SELF-HEATING AND THE OUTPUT CONDUCTANCE: COMMENTS IN THE MARGIN

[1] Beside "the output conductance is the slope of the output curve"

Two slopes share this name. Take an n-channel transistor with grounded source, drain voltage Vd > 0 and drain current Id > 0 flowing into the drain. Describe its channel by one temperature T, and let the current be a smooth function

Id = f(Vg, Vd, T).

The isothermal output conductance and the temperature coefficient are the partial derivatives

g = ∂f/∂Vd at fixed Vg and T,
a = ∂f/∂T at fixed Vg and Vd.

The static output conductance G is the slope dId/dVd at fixed Vg and fixed ambient temperature Ta, with T free to settle at each point. The aim is

G = (g + a·Rth·Id) / (1 − a·Rth·Vd),

where Rth is the thermal resistance from channel to ambient. Both g and a belong to the heated channel at the operating point, not to a channel at Ta.

[2] Beside "the temperature rise is Rth·Id·Vd"

Three premises stand behind this product. The gate carries no static current, so the electrical input power is P = Id·Vd. All of this power leaves as heat through the path that Rth describes. The rise is proportional to the power, with constant Rth. Hence

T = Ta + Rth·Id·Vd.

The voltage in P and the voltage in g must be taken between the same terminals. If Vd is the external drain voltage, then f, g and a include the series resistances, and their heat is counted in P.

[3] Beside "the current follows from the two equations"

The current appears on both sides:

Id = f(Vg, Vd, Ta + Rth·Id·Vd).

Suppose that f > 0 and a ≤ 0 at all temperatures from Ta up to the value reached with the unheated current I₀ = f(Vg, Vd, Ta). For a trial current i define

F(i) = i − f(Vg, Vd, Ta + Rth·i·Vd).

At i = 0, F = −I₀ < 0. At i = I₀, F is I₀ minus the current of a hotter channel, so F ≥ 0. In between, dF/di = 1 − a·Rth·Vd ≥ 1. The function rises steadily through zero, and there is one solution between 0 and I₀. Because its slope is not zero there, the implicit function theorem makes Id a differentiable function of Vd.

[4] Beside "differentiation gives the result"

Hold Vg and Ta fixed and change Vd by dVd. The two premises give

dId = g·dVd + a·dT,
dT = Rth·(Id·dVd + Vd·dId).

The second line has two terms because both factors of the power change. Insert it into the first:

dId = g·dVd + a·Rth·Id·dVd + a·Rth·Vd·dId.

Collect the current terms on the left:

(1 − a·Rth·Vd)·dId = (g + a·Rth·Id)·dVd.

With D = 1 − a·Rth·Vd ≠ 0, division gives

G = (g + a·Rth·Id)/D.

The numerator contains the heating caused by the voltage change at the present current. The denominator contains the feedback: a change of current alters the heating, which alters the current again.

[5] Beside "Rth is a constant"

If the rise is a smooth function Θ(P) instead, then T = Ta + Θ(P) and dT = Θ′(P)·dP. Every step of comment 4 remains valid with Rth replaced by the slope Θ′(P), taken at the operating power. The ratio Θ(P)/P does not enter unless it equals that slope.

[6] Beside "the conductance can become negative"

For a < 0 and Vd > 0, D is greater than 1, so the sign of G is the sign of its numerator. Therefore

G < 0 if and only if −a·Rth·Id > g.

The falling current does not mean falling power. From P = Id·Vd,

dP/dVd = Id + Vd·G
= [Id·(1 − a·Rth·Vd) + g·Vd + a·Rth·Id·Vd]/D
= (Id + g·Vd)/D.

The terms with a cancel in the numerator. For g ≥ 0 and D > 0 the power, and with it the channel temperature, rises with Vd even where the current falls.

[7] Beside "a fast measurement gives g"

Add a heat capacity Cth to the channel and let f follow the voltage without delay. The heat balance is

Cth·dT/dt = Id·Vd − (T − Ta)/Rth.

Apply a small voltage step δV at t = 0 to a settled device. To first order, δI = g·δV + a·δT, and

Cth·d(δT)/dt = Id·δV + Vd·δI − δT/Rth
= (Id + g·Vd)·δV − (D/Rth)·δT.

With δT = 0 at the start, the solution is

δT = [Rth·(Id + g·Vd)/D]·δV·[1 − exp(−t/τ)], τ = Rth·Cth/D.

Just after the step δI/δV = g. For D > 0 the exponential dies out, and the ratio tends to

g + a·Rth·(Id + g·Vd)/D = (g + a·Rth·Id)/D = G.

The two conductances are thus the early and late values of one response. For D < 0, which requires a > 0, the deviation grows and the settled state is unstable at fixed voltages.

[8] Beside "a is found by heating the stage"

A static sweep of the ambient temperature at fixed Vg and Vd does not give a. It gives b = dId/dTa, because the self-heating changes during the sweep:

dId = a·dT, dT = dTa + Rth·Vd·dId.

Elimination of dT gives b = a/D. Hence 1 + b·Rth·Vd = 1/D, and

a = b/(1 + b·Rth·Vd).

Solve the result of comment 4 for g, then use D = 1/(1 + b·Rth·Vd) and a = b·D:

g = D·G − a·Rth·Id
= (G − b·Rth·Id)/(1 + b·Rth·Vd).

This is the correction in terms of static slopes. It needs G, b, Id and Vd at one operating point, and Rth.

[9] Beside "example: a β-Ga₂O₃ transistor on its native substrate"

Take a model transistor of this kind, in saturation at fixed gate voltage, with the assumed law

f = J·(1 + λ·Vd)·T₀/T.

The assumed parameters are J = 100 mA, λ = 0.002 V⁻¹, T₀ = 300 K and Rth = 50 K/W. The operating point is Vd = 20 V at Ta = 300 K. All results below belong to this model.

Insert f into the heat balance and multiply by T:

T² − Ta·T − Rth·J·T₀·(1 + λ·Vd)·Vd = 0.

The product of the roots is negative, so one root is positive:

T = {Ta + √[Ta² + 4·Rth·J·T₀·(1 + λ·Vd)·Vd]}/2 = 382 K.

The current is Id = 81.7 mA. Differentiating f gives

g = λ·Id/(1 + λ·Vd) = 0.157 mA/V,
a = −Id/T = −0.214 mA/K.

The heating term is −a·Rth·Id = 0.875 mA/V, which exceeds g. The feedback denominator is D = 1.21. Therefore

G = (g + a·Rth·Id)/D = −0.591 mA/V.

The static curve falls with Vd although the isothermal curve rises.

The static and isothermal output curves cross at the operating point, Vd = 20 V, one falling and the other rising. Both show the model current at fixed gate voltage with the parameters above: the static curve lets the channel heat from Ta = 300 K through Rth = 50 K/W, while the isothermal curve holds it at T = 382 K.

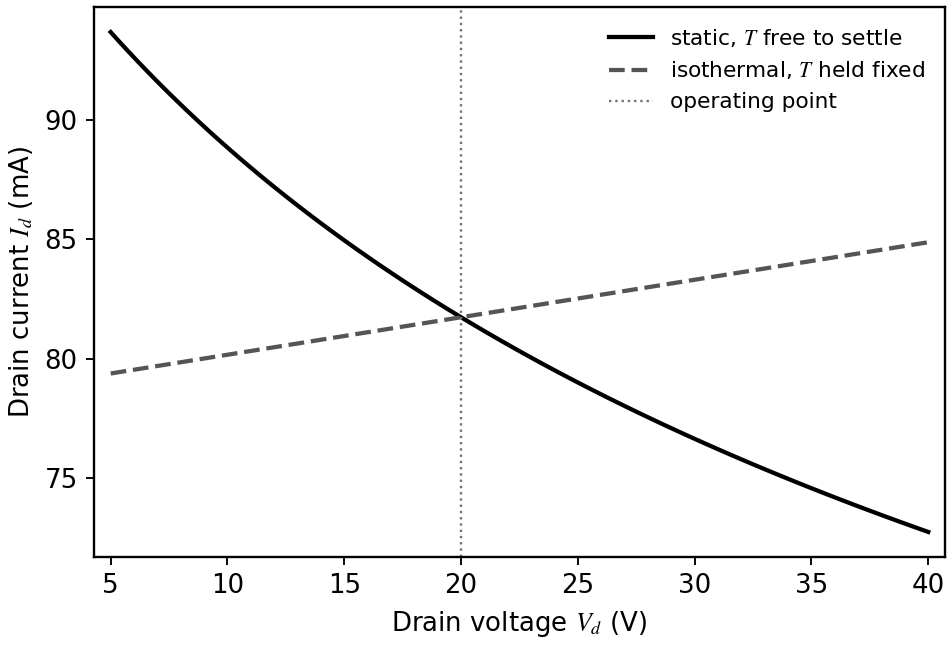

Now run the extraction backwards. The static ambient sweep would give b = a/D = −0.176 mA/K. With G and this b, comment 8 returns g = 0.157 mA/V. Mistaking b for a in g = D·G − a·Rth·Id would instead give 0.0252 mA/V, which is too small. In this model the static slope, the isothermal slope and the incorrectly corrected slope are three different numbers, and the formula with b recovers the isothermal one.